Dear colleague,

The current through your compensated silicon p-i-n structure at 77 K follows, under the premises below, from a field profile that can be found in closed form. It gives a current density proportional to $V^3/W^5$. The five problems below build this law, derive conditions for its premises, and apply it to a model of your structure.

**Premises and conventions.** The insulating layer fills $0<x<W$, with the hole contact at $x=0$ and the electron contact at $x=W$. The field $E$ and the current density $J$ are positive along $+x$, and $q>0$ is the elementary charge. $V=\int_0^W E\,dx$ is the voltage across the layer alone. The state is steady and one-dimensional.

- The mobilities $\mu_n,\mu_p$, the lifetime $\tau$ and the permittivity $\varepsilon$ are constants.
- Thermal carriers are absent, and the net fixed and trapped charge is zero.
- Diffusion is dropped.
- The layer is quasi-neutral, $|p-n|\ll n$. I therefore set $p=n$ in the total current and in the recombination rate $n/\tau$, but keep the difference $p-n$ in Poisson's equation.
- Each ohmic contact supplies its own carrier without limit and also takes out the other carrier when it arrives. With unlimited density and finite current, $E=0$ at both contacts.

## Problem 1: One equation for the field

*Combine the two continuity equations with Poisson's equation into an equation for $E(x)$ alone.*

**Solution.** The drift currents are $J_n=q\mu_n nE$ and $J_p=q\mu_p pE$. Recombination changes them according to

$$\frac{dJ_n}{dx}=\frac{qn}{\tau},\qquad \frac{dJ_p}{dx}=-\frac{qn}{\tau}.$$

Divide the first equation by $q\mu_n$ and the second by $q\mu_p$, then subtract the first from the second:

$$\frac{d}{dx}\big[(p-n)E\big]=-\frac{n}{\tau\mu_*},\qquad \frac1{\mu_*}=\frac1{\mu_n}+\frac1{\mu_p}.$$

Poisson's equation gives $p-n=(\varepsilon/q)\,dE/dx$. The total current gives $n=J/[q(\mu_n+\mu_p)E]$. Since $\mu_*(\mu_n+\mu_p)=\mu_n\mu_p$, substitution yields

$$E\,\frac{d}{dx}\left(E\frac{dE}{dx}\right)=-K,\qquad K=\frac{J}{\varepsilon\tau\mu_n\mu_p}.$$

The small difference $p-n$ has to be kept because the derivative of $(p-n)E$ balances the recombination.

## Problem 2: The field profile

*Solve this equation with $E(0)=E(W)=0$ and $E>0$ between the contacts. Express $K$ through the peak field $E_m$.*

**Solution.** Let $G=E\,dE/dx$, so that $E\,dG/dx=-K$. Multiplication by $dE/dx$ gives $G\,dG/dx=-K\,dE/dx$. At the peak $G=0$ and $E=E_m$, hence

$$\frac{G^2}{2}=K(E_m-E).$$

Define the variable $s=-G/\sqrt{2KE_m}$. The last equation becomes

$$E=E_m(1-s^2).$$

Because $dG/dx=-K/E$ is negative, $s$ rises steadily with $x$. The contacts, where $E=0$, therefore lie at $s=-1$ and $s=+1$, and the peak lies at $s=0$. Inserting the definition of $s$ into $dG/dx=-K/E$ gives

$$(1-s^2)\frac{ds}{dx}=\sqrt{\frac{K}{2E_m^3}}.$$

Integrate over the layer. The left side gives $\int_{-1}^{1}(1-s^2)\,ds=4/3$, and the right side gives $W\sqrt{K/(2E_m^3)}$. Thus

$$K=\frac{32}{9}\frac{E_m^3}{W^2},\qquad \frac{x}{W}=\frac{2+3s-s^3}{4}.$$

The profile is symmetric about the midplane, even when the two mobilities differ.

## Problem 3: The cubic law

*Find the voltage in terms of $E_m$, and from it $J(V)$.*

**Solution.** The position formula gives $dx=\tfrac34W(1-s^2)\,ds$. The voltage is

$$V=\frac34E_mW\int_{-1}^{1}(1-s^2)^2ds=\frac34\cdot\frac{16}{15}\,E_mW=\frac45E_mW.$$

So $E_m=\dfrac{5}{4}\dfrac{V}{W}$, and

$$K=\frac{32}{9}\cdot\frac{125}{64}\,\frac{V^3}{W^5}=\frac{125}{18}\,\frac{V^3}{W^5}.$$

With the definition of $K$ this is the cubic law:

$$\boxed{J=\frac{125}{18}\,\varepsilon\,\tau\,\mu_n\mu_p\,\frac{V^3}{W^5}}$$

At fixed material parameters, a plot of $\ln J$ against $\ln V$ has slope three. A plot against $\ln W$ at fixed $V$ has slope minus five.

## Problem 4: What the premises demand

*Derive conditions for quasi-neutrality, for the compensation and for dropping diffusion.*

**Solution.**

**Quasi-neutrality.** From Problem 2, $G=-\tfrac83(E_m^2/W)\,s$. Poisson's equation and the total current then give

$$\frac{p-n}{n}=\frac{\varepsilon(\mu_n+\mu_p)G}{J}=-\delta_0s,\qquad \delta_0=\frac35\,\frac{W^2}{\mu_*\tau V}.$$

Holes are in excess near the hole contact and electrons near the electron contact. The largest relative imbalance is $\delta_0$, so the premise requires $\delta_0\ll1$.

The part of the current that recombines inside the layer is

$$f=\frac1J\int_0^W\frac{qn}{\tau}\,dx=\frac65\,\frac{W^2}{(\mu_n+\mu_p)\tau V}=\frac{2\mu_*}{\mu_n+\mu_p}\,\delta_0\le\frac{\delta_0}{2}.$$

The bound follows from $4\mu_n\mu_p\le(\mu_n+\mu_p)^2$. With $\delta_0\ll1$, most carriers cross the layer, which is why each contact has to take out the carriers supplied by the other.

**Compensation.** Suppose a uniform net fixed charge density $qN$ remains. Poisson's equation becomes $p-n=(\varepsilon/q)\,dE/dx-N$, so

$$(p-n)E=\frac{\varepsilon}{q}G-NE.$$

On the profile of Problem 2, the largest magnitudes of the two terms on the right are $\tfrac83\varepsilon E_m^2/(qW)$ and $|N|E_m$. Neglect of the second against the first requires

$$|N|\ll N_c=\frac{8}{3}\frac{\varepsilon E_m}{qW}=\frac{10}{3}\,\frac{\varepsilon V}{qW^2}.$$

**Diffusion.** For nondegenerate carriers the Einstein relation reads $D=\mu V_T$, with $V_T=k_BT/q$. The currents become $J_n=q\mu_n(nE+V_T\,dn/dx)$ and $J_p=q\mu_p(pE-V_T\,dp/dx)$. Repeating the subtraction of Problem 1, with $p=n$ in the diffusion terms, gives

$$\frac{d}{dx}\big[(p-n)E\big]-2V_T\frac{d^2n}{dx^2}=-\frac{n}{\tau\mu_*}.$$

The profile has $n\propto1/(1-s^2)$. Two derivatives with $dx=\tfrac34W(1-s^2)\,ds$ give the ratio of the diffusion term to the recombination term:

$$r(s)=\frac{32}{9}\,\frac{L_a^2}{W^2}\,\frac{1+5s^2}{(1-s^2)^4},\qquad L_a^2=2V_T\mu_*\tau.$$

At the midplane the condition is $\tfrac{32}{9}L_a^2\ll W^2$. The ratio grows without bound towards either contact. If its midplane value is below 1, it reaches 1 at some $s=\pm s_1$, at a distance from the nearer contact of

$$x_1=\frac{W}{4}(1-s_1)^2(2+s_1).$$

The cubic profile assigns to the two edge regions together the voltage share

$$\frac{15}{8}\int_{s_1}^{1}(1-s^2)^2\,ds.$$

Diffusion also adds $q(\mu_n-\mu_p)V_T\,dn/dx$ to the total current. Relative to $J$, its magnitude is

$$\frac{32}{15}\,\frac{|\mu_n-\mu_p|}{\mu_n+\mu_p}\,\frac{V_T}{V}\,\frac{|s|}{(1-s^2)^3}.$$

Dropping diffusion thus means a wide layer compared with $L_a$, a voltage large compared with $V_T$, and edge regions that hold a small share of $V$.

## Problem 5: The compensated silicon structure at low temperature

*Evaluate the law for a layer of width 2 mm at 77 K with 40 V across it, and check the conditions of Problem 4.*

**Solution.** For the relative permittivity I take 11.7, the compiled value for silicon at 300 K (Ioffe Institute), and assume that it holds at 77 K. The remaining parameters are assumed model values:

| Assumed parameter | Value |
|---|---|
| $\mu_n$ | 2 × 10⁴ cm²/(V s) |
| $\mu_p$ | 10⁴ cm²/(V s) |
| $\tau$ | 2 × 10⁻⁶ s |

The results below therefore belong to this model. The cubic law gives

$$J=\frac{125}{18}\,\varepsilon\tau\mu_n\mu_p\frac{V^3}{W^5},$$

which is 0.576 A/cm². The peak field $E_m$ from Problem 3 is 250 V/cm, and the mobilities are taken as constant up to that field. The carrier density is lowest at the midplane, where $n=J/[q(\mu_n+\mu_p)E_m]$ is 4.79 × 10¹¹ cm⁻³. The thermal carrier density has to lie far below this value.

The conditions of Problem 4 take these values:

| Quantity | Value |
|---|---|
| Largest imbalance $\delta_0$ | 0.0450 |
| Recombined share of the current $f$ | 0.0200 |
| Fixed-charge scale $N_c$ | 2.16 × 10¹⁰ cm⁻³ |
| Diffusion length $L_a$ | 0.133 mm |
| Midplane diffusion ratio $r(0)$ | 0.0157 |
| Edge distance $x_1$ | 0.109 mm |
| Voltage share of both edge regions | 0.0456 |
| Diffusion share of the total current at $s_1$ | 7.33 × 10⁻⁴ |

The imbalance, the midplane diffusion ratio and the voltage share of the edge regions are each below one tenth. The diffusion share of the total current at $s_1$ is below one hundredth. The density $N_c$ is less than a tenth of the midplane carrier density, and the net fixed charge has to be small even against $N_c$. The model meets this condition through its premise $N=0$.

The diffusion ratio $r$ falls steadily from the contact region to the midplane and passes 1 at the edge distance $x_1$, 0.109 mm from the nearer contact. It is plotted on the cubic-law profile for $W=$ 2 mm and 77 K, with the mobilities and lifetime of the table of assumed parameters. To the left of $x_1$ the diffusion term exceeds the recombination term, so dropping diffusion is not justified there.

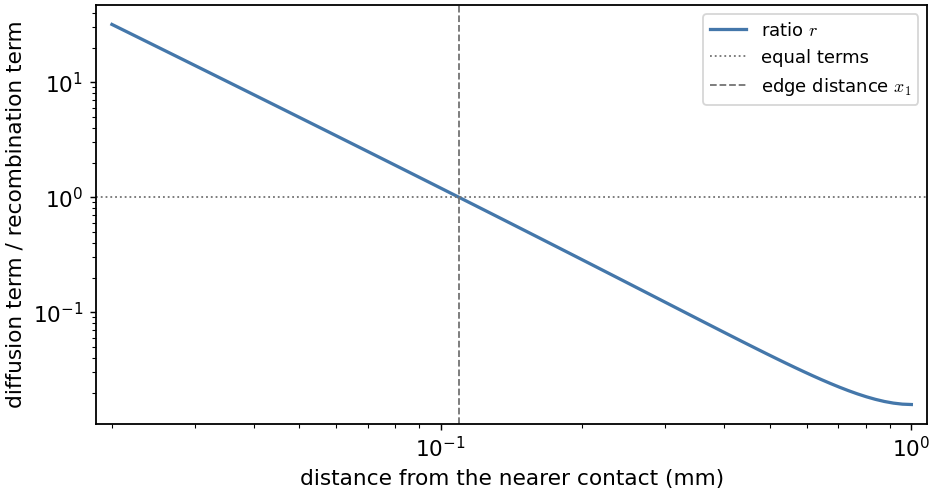

If you double the voltage at fixed parameters, the law multiplies the current density by 8, while $\delta_0$ halves and $N_c$ doubles. If you double the width instead, the current density falls by a factor of 32, $\delta_0$ rises by a factor of 4, and $N_c$ falls by the same factor. To keep $\delta_0$ and a nonzero $|N|/N_c$ unchanged at the same voltage, mobilities and permittivity, a wider layer therefore needs both a longer lifetime and a closer compensation.